\paragraph{1. Which process the formula describes.}
A population holds $n$ homotops of an Au--Pd cluster: structures with the same sites and composition that differ in which sites carry Au. Each has a fixed energy, different homotops in the population have different energies, and ``best'' means lowest in the initial population. Each of the $n$ places of the next generation is filled independently: $s$ members are drawn uniformly with replacement, and the one of lowest energy is copied. There is no mutation, no recombination and no protected place for the best. Numbers refer to $n=20$, one initial copy of the best and $s=2$, unless stated otherwise.

Let $p_t$ be the share of the best in generation $t$, and $q_t=1-p_t$. A place goes to an inferior member when all $s$ draws miss the best, which has probability $q_t^s$. Given $p_t$, therefore,
\begin{equation}\label{eq:bin}
np_{t+1}\sim\mathrm{Binomial}\left(n,\,1-q_t^s\right).
\end{equation}
The variance of $p_{t+1}$ is $q_t^s(1-q_t^s)/n\le 1/(4n)$. For $n\to\infty$ at fixed $p_0$ and $t$ the fluctuations vanish, leaving $q_{t+1}=q_t^s$ and, by induction,
\begin{equation}\label{eq:law}
1-p_t=(1-p_0)^S,\qquad S=s^t .
\end{equation}
We call this the deterministic model. A single copy has $p_0=1/n$, which does not stay fixed in that limit. Comments 3 to 7 treat the deterministic model with $s>1$; comments 8 to 10 return to \eqref{eq:bin}.

\paragraph{2. Why no energy appears.}
Replacing the energy by any strictly increasing function of it changes no tournament. The gap between the two best homotops thus drops out, and a time counted in generations depends on the pure numbers $n$, $s$ and $p_0$ alone.

Limits in $s$ require a meaning for non-integer sizes. Number the members from worst to best, draw $U$ uniformly from $(0,1)$, and copy member $\lceil nU^{1/s}\rceil$. The chosen number is at most $j$ with probability $(j/n)^s$. For integer $s$ this is the tournament, and we take it as the definition for all real $s\ge1$.

\paragraph{3. Early and late times lie on one curve.}
The variable $u=-\ln(1-p)$ obeys $u_t=s^tu_0$. Interpolating to real $t$, we can write \eqref{eq:law} as
\begin{equation}\label{eq:curve}
p_t=1-\exp(-e^{\tau}),\qquad \tau=(t-t_c)\ln s,\qquad t_c=-\frac{\ln u_0}{\ln s}.
\end{equation}
The initial share shifts this curve, and $1/\ln s$ sets its unit of time. For $Sp_0\ll1$ the binomial series gives
\begin{equation}
p_t=Sp_0\left[1-\tfrac12(S-1)p_0+O(S^2p_0^2)\right],
\end{equation}
so the share first grows by a factor $s$ per generation. After two generations the leading term is 0.2000, the corrected value 0.1850 and the full value 0.1855. For $u\gg1$ the remainder $q=e^{-u}$ falls as a double exponential in $t$. The slope $dp/dt=ue^{-u}\ln s$ peaks between these regimes, at $u=1$, where $p=1-1/e$. This is the crossover time $t_c$, here 4.29 generations.

\paragraph{4. Where the double logarithm comes from.}
The deterministic $q_t$ never reaches zero, so takeover needs a convention. We define $t_*$ by $q_{t_*}=1/n$, one inferior member left. Then $u_{t_*}=\ln n$ and
\begin{equation}\label{eq:take}
t_*=\frac{\ln\Lambda}{\ln s},\qquad \Lambda=\frac{\ln n}{u_0}.
\end{equation}
For one copy, $u_0=n^{-1}[1+1/(2n)+1/(3n^2)+\dots]$. Taking its logarithm gives
\begin{equation}\label{eq:asym}
t_*=\frac{1}{\ln s}\left[\ln n+\ln\ln n-\frac1{2n}-\frac5{24n^2}+O(n^{-3})\right].
\end{equation}
The first two terms give 5.905 generations, the first three 5.869, and \eqref{eq:take} gives 5.868.

The two logarithms belong to the two stages of \eqref{eq:curve}. Growth to the crossover takes $t_c\simeq\ln n/\ln s$, and removal of the remainder takes $t_*-t_c=\ln\ln n/\ln s$. The ratio $\ln\ln n/\ln n$ tends to zero at large $n$, but first passes through a maximum $1/e$ at $n=e^e=15.2$. In our population it is 0.366, and dropping the double logarithm would shorten the estimate to 4.32 generations.

Moving the threshold to $\theta/n$, with fixed $0<\theta<1$, adds
\begin{equation}
\Delta t_*=\frac{1}{\ln s}\ln\left(1-\frac{\ln\theta}{\ln n}\right)\simeq-\frac{\ln\theta}{\ln n\,\ln s}.
\end{equation}
For $\theta=1/2$ the full expression is 0.30 generations. The choice of threshold thus matters more than the $1/(2n)$ term of \eqref{eq:asym}, which is worth 0.036 generations.

\paragraph{5. Few and many initial copies.}
With $m\ll n$ copies, the same expansion of $u_0=-\ln(1-m/n)$ yields
\begin{equation}
t_*\ln s=\ln\frac nm+\ln\ln n-\frac m{2n}+O\!\left(\frac{m^2}{n^2}\right).
\end{equation}
To leading order, each doubling of $m$ saves $\ln2/\ln s$ generations. At the other end let $r=n-m\ge1$ members be inferior. Then $u_0=\ln n-\ln r$, and with $\xi=\ln r/\ln n$,
\begin{equation}
t_*\ln s=-\ln(1-\xi)=\xi+\tfrac12\xi^2+O(\xi^3).
\end{equation}
The regimes meet at $u_0=1$, or $m=n(1-1/e)=12.6$; a larger $m$ starts beyond the growth stage. For the smallest mixed population, $n=2$, one copy means $r=1$ and $t_*=0$, because the start is already at the threshold.

\paragraph{6. Small and large tournaments.}
For $s=1+\epsilon$ with $\epsilon\ll1$,
\begin{equation}
t_*=\ln\Lambda\left[\frac1\epsilon+\frac12-\frac{\epsilon}{12}+O(\epsilon^2)\right].
\end{equation}
At large $s$ the gain is logarithmic: halving $t_*$ requires squaring $s$. Takeover within $d$ whole generations requires $s\ge\Lambda^{1/d}$, where for one copy
\begin{equation}
\Lambda=\left[n-\tfrac12+O(n^{-1})\right]\ln n .
\end{equation}
The thresholds for three, two and one generations are $s=3.88$, 7.64 and 58.4. Beyond $s=\Lambda$ the whole-generation count stays at one. This size exceeds the population, which is possible because the draws are made with replacement.

For integer $s$, and $t_*$ taken as real, the number of draws is $nst_*=n\ln\Lambda\,(s/\ln s)$. The function $s/\ln s$ has its minimum at $s=e$. The cheapest integer size is $s=3$, with 222 draws, against 235 for both $s=2$ and $s=4$.

\paragraph{7. Diversity falls well before takeover.}
Let the $n$ founders all differ, and number them from worst to best. The argument for \eqref{eq:law} applies to the worst $j$ founders together, whose joint share is $(j/n)^S$. Founder $j$ therefore has the share $x_j$ below, and we measure diversity by an effective number of homotops $N$:
\begin{equation}\label{eq:div}
x_j=\left(\frac jn\right)^{S}-\left(\frac{j-1}n\right)^{S},\qquad N=\Big(\sum_{j=1}^n x_j^2\Big)^{-1}.
\end{equation}
For $S\ll n$ the sum becomes $n^{-1}\int_0^1S^2z^{2S-2}\,dz$, so that
\begin{equation}\label{eq:early}
N\simeq n\,\frac{2S-1}{S^2}.
\end{equation}
This falls to $n/2$ at $S=2+\sqrt2$, after $\ln(2+\sqrt2)/\ln s=1.77$ generations, a time independent of $n$. After two generations \eqref{eq:early} gives 8.75 and the sum \eqref{eq:div} gives 8.77.

For $n\to\infty$ at fixed $u=S/n$, the founder $i$ ranks below the best has the share $(1-e^{-u})e^{-iu}$. The squares form a geometric series, and
\begin{equation}
N=\coth\frac u2=
\begin{cases}
2/u+u/6+\dots, & u\ll1,\\
1+2e^{-u}+\dots, & u\gg1.
\end{cases}
\end{equation}
Both forms give $N\simeq2n/S$ for $1\ll S\ll n$: diversity shrinks by a factor $s$ per generation. Its decay time is thus $1/\ln s$, and $t_*$ marks the end of the decline. At $t_*$ the sum \eqref{eq:div} gives $N=1.11$.

How fast is diversity lost, and where does each approximation hold? The figure shows $N$ against $t$ for $n=20$ and $s=2$, from the full sum \eqref{eq:div}, the early form \eqref{eq:early} and the late form $\coth(S/2n)$. The early form follows the sum through the halving of $N$ near $t=1.77$ but eventually falls below one, whereas the late form starts too high and then joins the sum as it levels off towards a single homotop around $t_*=5.87$.

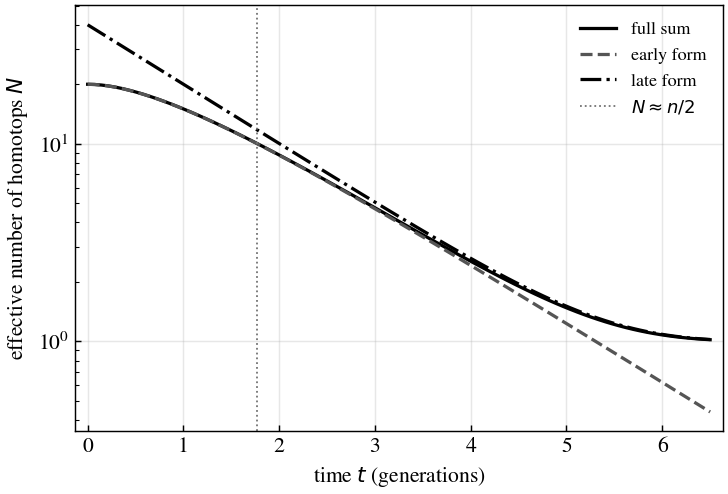

\paragraph{8. The best structure can be lost.}
In a finite population \eqref{eq:bin} gives $\langle q_{t+1}\rangle=\langle q_t^s\rangle$, where brackets denote the mean over runs. Since $q^s$ is convex, Jensen's inequality yields
\begin{equation}
\langle p_t\rangle\le1-(1-p_0)^{S}.
\end{equation}
The deterministic share is an upper bound on the mean share. Equality holds at $t=1$; for $s=2$ the next generation has $\langle q_2\rangle=q_0^4+q_0^2(1-q_0^2)/n$.

A single copy disappears in the first generation with probability
\begin{equation}
(1-1/n)^{ns}=e^{-s}\left[1-\frac{s}{2n}+O(n^{-2})\right]
\end{equation}
at fixed $s$; the left side is 0.129 here. For $n\to\infty$ with a fixed number $k$ of copies, \eqref{eq:bin} becomes a Poisson distribution of mean $sk$. The copies then form a branching process with Poisson offspring of mean $s$. By the Galton--Watson extinction theorem, one copy leaves no lasting line with a probability $\rho$ that is the smallest positive root of
\begin{equation}\label{eq:rho}
\rho=e^{-s(1-\rho)}.
\end{equation}
For $s=2$ this gives $\rho=0.203$, so enlarging the population does not remove the risk.

With $y=1-\rho>0$, equation \eqref{eq:rho} reads $s=-\ln(1-y)/y=1+y/2+y^2/3+\dots$, which can be inverted for $s=1+\epsilon$. For large $s$ we iterate $\rho=e^{-s}e^{s\rho}$ instead. The results are
\begin{equation}\label{eq:rholim}
1-\rho=2\epsilon-\tfrac83\epsilon^2+\dots\quad(\epsilon\ll1),\qquad
\rho=e^{-s}+se^{-2s}+\dots\quad(s\gg1).
\end{equation}

\paragraph{9. Where selection gives way to chance.}
At $s=1$ the mean share is conserved, so one copy fills the population with probability $1/n$, whereas \eqref{eq:rholim} tends to zero. To join these limits let $n\to\infty$ at fixed $\gamma=n\epsilon$. To leading order, one generation changes $p$ by a mean $-\epsilon q\ln q$ with variance $pq/n$. The probability $h(p)$ that the best eventually fills the population equals its own mean one generation later. Expanding to second order in the step gives
\begin{equation}
\tfrac12\,pq\,h''-\gamma\,q\ln q\;h'=0,\qquad h(0)=0,\quad h(1)=1 .
\end{equation}
Hence $h'\propto\exp[-2\gamma\,\mathrm{Li}_2(p)]$, with the dilogarithm $\mathrm{Li}_2(p)=-\int_0^p z^{-1}\ln(1-z)\,dz$. For one copy $h(1/n)\simeq h'(0)/n$, so
\begin{equation}\label{eq:diff}
n\,h(1/n)\simeq\left[\int_0^1e^{-2\gamma\,\mathrm{Li}_2(z)}\,dz\right]^{-1}=
\begin{cases}
1+2\gamma\,(\pi^2/6-1)+\dots, & \gamma\ll1,\\
2\gamma+\tfrac12+\dots, & \gamma\gg1.
\end{cases}
\end{equation}
The first line uses $\int_0^1\mathrm{Li}_2(z)\,dz=\pi^2/6-1$. The second uses $\mathrm{Li}_2(z)=z+z^2/4+\dots$ and recovers the $2\epsilon$ of \eqref{eq:rholim}. The leading terms cross at $\gamma=1/2$, that is, at $s=1+1/(2n)=1.025$. There \eqref{eq:diff} gives $h=0.0872$.

The time scale has a separate crossover. At $s=1$ two places copy the same parent with probability $1/n$, so $\langle1-\sum_jx_j^2\rangle$, formed from the actual founder shares, decays as $(1-1/n)^t$. Its decay time is $-1/\ln(1-1/n)=19.5$ generations, although $t_*$ diverges. The two times are equal at $\ln s=-\ln(1-1/n)\ln\Lambda\simeq(\ln\Lambda)/n$, here at $s=1.23$. Below this size, $t_*$ is longer than the time in which sampling without any selection reduces this measure of diversity by a factor $e$.

\paragraph{10. The finite population without expansion.}
By \eqref{eq:bin}, the number of copies is a Markov chain with transition probabilities
\begin{equation}
P_{kl}=\binom nl w_k^{\,l}(1-w_k)^{n-l},\qquad w_k=1-(1-k/n)^s .
\end{equation}
The states $0$ and $n$ are absorbing. Let $Q$ be the block with $1\le k,l\le n-1$, and let $b_k=P_{kn}$. Every row of $Q$ sums to less than one, so $I-Q$ is invertible. Let $h_k$ be the probability of reaching $n$ from $k$, and $g_k$ the mean time to do so, with runs that lose the best counted as zero. Conditioning on the first generation gives $h=b+Qh$ and $g=h+Qg$. Therefore
\begin{equation}
h=(I-Q)^{-1}b,\qquad g=(I-Q)^{-1}h,\qquad T=\frac{g_1}{h_1},
\end{equation}
where $T$ is the mean time to fill the population from one copy, among the runs that succeed. At the crossover $s=1.025$ the chain gives $h_1=0.0845$, to be compared with 0.0872 from \eqref{eq:diff}. For integer sizes and $n=20$ the results follow, with times in generations.

\begin{center}
\begin{tabular}{cccccc}
$s$ & $(\ln n+\ln\ln n)/\ln s$ & $t_*$ & $T$ & $1-h_1$ & $\rho$\\
\hline
2 & 5.90 & 5.87 & 6.64 & 0.1934 & 0.2032\\
3 & 3.73 & 3.70 & 4.46 & 0.0552 & 0.0595\\
4 & 2.95 & 2.93 & 3.62 & 0.0179 & 0.0198\\
6 & 2.28 & 2.27 & 2.94 & 0.0022 & 0.0025
\end{tabular}
\end{center}

In every row the loss probability $1-h_1$ lies below its branching limit $\rho$. In every row also $T$, which runs until the last inferior member is gone, exceeds $t_*$, which stops with one left. Raising $s$ from 2 to 4 lowers the probability of losing the best homotop from 19.3\% to 1.8\%, and it halves both the takeover time $t_*$ and the decay time $1/\ln s$ of the diversity.